## Appendix: Pressure and velocity scaling of boundary-layer-limited growth

**Model and conventions.** A flat susceptor starts at $x=0$ and lies in the plane $z=0$. A uniform gas stream of speed $v$ meets it parallel to $x$. The flow is steady, laminar and two-dimensional, without a pressure gradient along the plate. Gas temperature $T$, density $\rho$ and viscosity $\mu$ are uniform. The group-III precursor is dilute, does not react in the gas, and is absorbed perfectly: its number density $c$ vanishes at the surface. In the incoming stream its mole fraction is $y$, its partial pressure $p_{\rm III}=yP$ and its number density $c_\infty=p_{\rm III}/(k_BT)$, where $P$ is the total pressure. The flux $J$ counts precursor molecules per area and time and is positive towards the surface. The velocity components along $x$ and $z$ are $u$ and $w$. The boundary-layer equations are used, so derivatives along $x$ are dropped from the viscous and diffusive terms.

### Problem 1. Gas properties and pressure

The carrier is an ideal gas of molecular mass $m$. Dilute-gas kinetic theory is taken to hold at fixed $T$: $\mu$ does not depend on $P$, and the precursor's diffusion coefficient is $D=K/P$ with constant $K$. Find how the kinematic viscosity $\nu=\mu/\rho$, the Schmidt number $\mathrm{Sc}=\nu/D$ and the mass flux $G=\rho v$ depend on $P$ and $v$.

**Solution.** The precursor is dilute, so the density is that of the carrier, $\rho=mP/(k_BT)$. Hence

$$\nu=\frac{\mu k_BT}{mP},\qquad \mathrm{Sc}=\frac{\mu k_BT}{mK},\qquad G=\frac{m}{k_BT}\,Pv .$$

Both $\nu$ and $D$ vary as $1/P$, and their ratio is independent of pressure. For a fixed flow cross-section, fixed carrier mass flow means fixed $G$, and therefore $v\propto 1/P$.

### Problem 2. The scaling law without a chosen profile

The boundary-layer equations are

$$u\,\partial_xu+w\,\partial_zu=\nu\,\partial_z^2u,\qquad u\,\partial_xc+w\,\partial_zc=D\,\partial_z^2c,\qquad \partial_xu+\partial_zw=0 .$$

Show that the flux has the form $J=Dc_\infty\sqrt{v/(\nu x)}\;g(\mathrm{Sc})$, and deduce its dependence on $p_{\rm III}$, $v$ and $P$.

**Solution.** Measure height in units of the layer scale $\sqrt{\nu x/v}$:

$$\eta=z\sqrt{\frac{v}{\nu x}},\qquad \psi=\sqrt{\nu vx}\,f(\eta),\qquad c=c_\infty\theta(\eta).$$

With $u=\partial_z\psi$ and $w=-\partial_x\psi$, continuity is satisfied. The velocities are

$$u=vf',\qquad w=\tfrac12\sqrt{\frac{\nu v}{x}}\,(\eta f'-f).$$

In the convective terms the parts containing $\eta f'$ cancel, which leaves

$$f'''+\tfrac12ff''=0,\qquad \theta''+\tfrac12\mathrm{Sc}\,f\theta'=0 .$$

The boundary conditions are $f(0)=f'(0)=0$, $f'(\infty)=1$, $\theta(0)=0$ and $\theta(\infty)=1$. Neither the equations nor the conditions contain $x$, $v$ or $P$. One integration of the second equation gives

$$\theta'(\eta)=\theta'(0)\exp\!\left(-\frac{\mathrm{Sc}}2\int_0^\eta f\,d\eta'\right).$$

A second integration, from $0$ to $\infty$, fixes the wall slope:

$$g(\mathrm{Sc})\equiv\theta'(0)=\left[\int_0^\infty\exp\!\left(-\frac{\mathrm{Sc}}2\int_0^\eta f\,d\eta'\right)d\eta\right]^{-1}.$$

Since $J=D\,\partial_zc|_{z=0}$, the stated form follows. Inserting the properties from Problem 1 gives

$$J=\frac{K}{P}\,\frac{p_{\rm III}}{k_BT}\sqrt{\frac{mPv}{\mu k_BTx}}\;g(\mathrm{Sc})\;\propto\;p_{\rm III}\sqrt{\frac vP}$$

at fixed $x$ and $T$. One factor $1/P$ comes from diffusion. The thinning of the layer with pressure returns a factor $\sqrt P$.

### Problem 3. Thickness of the velocity layer

To obtain a numerical prefactor, approximate the velocity for $0\le z\le\delta$ by a cubic in $z/\delta$, with $u=v$ above $\delta$. Find $\delta(x)$ for $\delta(0)=0$.

**Solution.** Integrate the momentum equation from the wall to a height outside the layer and eliminate $w$ by continuity. The result is the momentum balance

$$\frac{d}{dx}\int_0^\delta u(v-u)\,dz=\nu\,\partial_zu\big|_{z=0}.$$

At the wall $u=w=0$, so the momentum equation requires $\partial_z^2u=0$ there. Together with $u=0$ at the wall, and $u=v$, $\partial_zu=0$ at $z=\delta$, this fixes the cubic:

$$\frac uv=\frac32\frac z\delta-\frac12\left(\frac z\delta\right)^3 .$$

The integral equals $\frac{39}{280}v^2\delta$, and the wall term is $3\nu v/(2\delta)$. Therefore

$$\delta\frac{d\delta}{dx}=\frac{140}{13}\frac\nu v,\qquad \delta=\sqrt{\frac{280}{13}\frac{\nu x}{v}}=\sqrt{\frac{280}{13}\frac{\mu x}{G}} .$$

The last form contains no separate pressure: at fixed mass flux the layer thickness does not change with $P$.

### Problem 4. Flux to the absorbing surface

Let the precursor density rise from zero to $c_\infty$ across a layer of thickness $\delta_c=r\delta$, with constant $r\le1$, and approximate it by the same kind of cubic. Find the equation for $r$ and the flux.

**Solution.** Integrating the precursor equation in the same way gives

$$\frac{d}{dx}\int_0^{\delta_c}u(c_\infty-c)\,dz=D\,\partial_zc\big|_{z=0}=J .$$

At the wall the precursor equation requires $\partial_z^2c=0$. With $\zeta=z/\delta_c$ the profile is $c/c_\infty=\frac32\zeta-\frac12\zeta^3$. Because $r\le1$, the velocity cubic holds throughout the precursor layer, where $z/\delta=r\zeta$. The integral becomes

$$vc_\infty r\delta\int_0^1\left(\frac{3r\zeta}2-\frac{r^3\zeta^3}2\right)\left(1-\frac{3\zeta}2+\frac{\zeta^3}2\right)d\zeta
=vc_\infty r\delta\left(\frac{3r}{20}-\frac{3r^3}{280}\right).$$

The wall flux is $J=3Dc_\infty/(2r\delta)$. Inserting $\delta\,d\delta/dx$ from Problem 3 gives

$$r^3\left(1-\frac{r^2}{14}\right)=\frac{13}{14\,\mathrm{Sc}} .$$

The left side has the derivative $r^2(3-5r^2/14)$, which is positive for $0<r\le1$, and it rises from $0$ to $13/14$. There is therefore one root in this interval if $\mathrm{Sc}\ge1$, and none if $\mathrm{Sc}<1$. For $\mathrm{Sc}\ge1$ the flux is

$$J=\frac{3}{2r}\sqrt{\frac{13}{280}}\;Dc_\infty\sqrt{\frac{v}{\nu x}} .$$

This is the form found in Problem 2, with the cubic estimate $g=\frac{3}{2r}\sqrt{13/280}$. Since $r$ depends on $\mathrm{Sc}$ alone, it is independent of pressure.

### Problem 5. What is held fixed when the pressure changes?

Write the flux in terms of $y$ and $G$. Then find the exponent $n$ in $J\propto P^n$ at fixed $x$ and $T$ for each combination of fixed $y$ or $p_{\rm III}$ with fixed $v$ or $G$.

**Solution.** Substitute $D=K/P$, $c_\infty=yP/(k_BT)$ and $v/\nu=G/\mu$:

$$J=\frac{3}{2r}\sqrt{\frac{13}{280}}\;\frac{Ky}{k_BT}\sqrt{\frac{G}{\mu x}} .$$

The pressure has cancelled. At fixed mole fraction and fixed carrier mass flow the flux is independent of $P$. The precursor density grows as $P$, the diffusion coefficient falls as $1/P$, and the layer thickness stays constant.

The other cases follow from $J\propto p_{\rm III}\sqrt{v/P}$, with $p_{\rm III}=yP$ and $v\propto G/P$:

| Held fixed | Flux | $n$ |
|---|---|---|
| $y$, $G$ | $J\propto y\sqrt G$ | $0$ |
| $y$, $v$ | $J\propto y\sqrt{vP}$ | $1/2$ |
| $p_{\rm III}$, $v$ | $J\propto p_{\rm III}\sqrt{v/P}$ | $-1/2$ |
| $p_{\rm III}$, $G$ | $J\propto p_{\rm III}\sqrt G/P$ | $-1$ |

A statement about the effect of pressure is thus complete once both held quantities are named.

### Problem 6. AlAs from trimethylaluminium in H₂

Consider a model of AlAs growth at 50 mbar. The gas temperature is 600 K, the stream speed 40 m/s, the distance from the leading edge 10 cm and the precursor mole fraction 0.0001. The mass of H₂ is 2.016 amu. The assumed parameters are

- a carrier viscosity of 1.4 × 10⁻⁵ kg/(m s),
- a precursor diffusion coefficient of 1.2 cm²/s at 1000 mbar,
- a crystal volume of 0.045 nm³ per AlAs formula unit.

Each precursor molecule carries one Al atom, and arsenic is supplied in excess, so that every absorbed Al atom adds one formula unit.

(a) Find the speed needed for $\delta\le x/5$, the criterion adopted here for a thin layer.
(b) Find the local growth rate.
(c) Raise the pressure to 200 mbar under each of the four protocols of Problem 5.

**Solution.** (a) Problem 1 gives $\nu=$ 69.3 cm²/s and $D=$ 24 cm²/s, hence $\mathrm{Sc}=$ 2.89. From Problem 3, the condition $\delta\le x/5$ means

$$v\ge25\cdot\frac{280}{13}\,\frac{\nu}{x},$$

which is 37.3 m/s. The chosen speed meets it, with $\delta=$ 1.93 cm.

(b) Since $\mathrm{Sc}>1$, the equation of Problem 4 applies. Its root is $r=$ 0.693, and the precursor layer is $\delta_c=$ 1.34 cm thick. The incoming density is $c_\infty=$ 6.04 × 10¹³ cm⁻³. The flux is then

$$J=\frac{3Dc_\infty}{2\delta_c},$$

or 1.62 × 10¹⁵ cm⁻² s⁻¹. Multiplication by the volume per formula unit gives the model's growth rate, 0.730 nm/s.

The precursor balance checks this value. Because $J\propto x^{-1/2}$, the amount absorbed between the leading edge and $x$, per unit width and time, is $2xJ(x)$. It equals the deficit $\int_0^{\delta_c}u(c_\infty-c)\,dz$ carried by the stream at $x$.

(c) The properties and the root $r$ are evaluated anew at the higher pressure. The results are:

| Held fixed | Speed at 200 mbar (m/s) | Mole fraction at 200 mbar | Growth rate (nm/s) |
|---|---|---|---|
| $y$, $G$ | 10 | 0.0001 | 0.730 |
| $y$, $v$ | 40 | 0.0001 | 1.46 |
| $p_{\rm III}$, $v$ | 40 | 2.50 × 10⁻⁵ | 0.365 |
| $p_{\rm III}$, $G$ | 10 | 2.50 × 10⁻⁵ | 0.183 |

The thickness $\delta$ depends on $v$ and $P$ through their product. This product is unchanged at fixed $G$ and larger at fixed $v$, so all four cases satisfy the thin-layer criterion.

The pressure ratio is 4. The growth rate is accordingly unchanged in the first case, doubled in the second, halved in the third and divided by four in the last. The first row is the result for fixed precursor mole fraction and fixed carrier mass flow: the slower stream at higher pressure has the same boundary-layer thickness, and the larger precursor density compensates the smaller diffusion coefficient.

The plot below shows the growth rate against total pressure for the four protocols, at 600 K and 10 cm from the leading edge, with the held quantities set to their values at 50 mbar. On the logarithmic axes the four cases are straight lines that fan out from the common starting point, each with its exponent $n$ as slope.

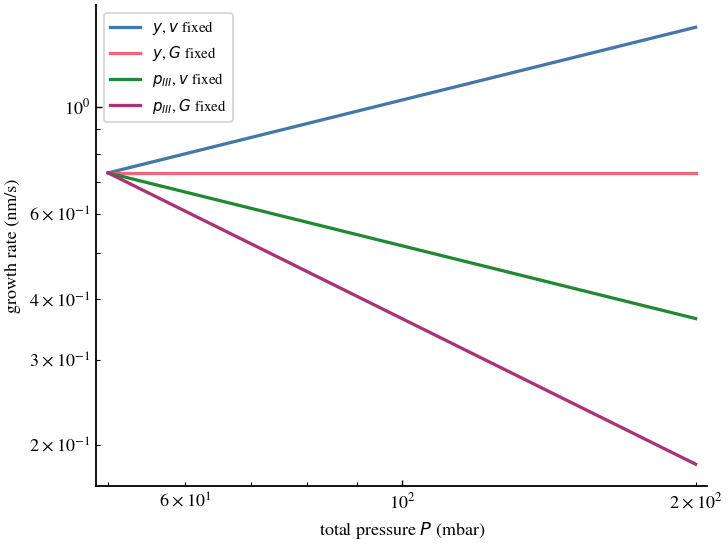

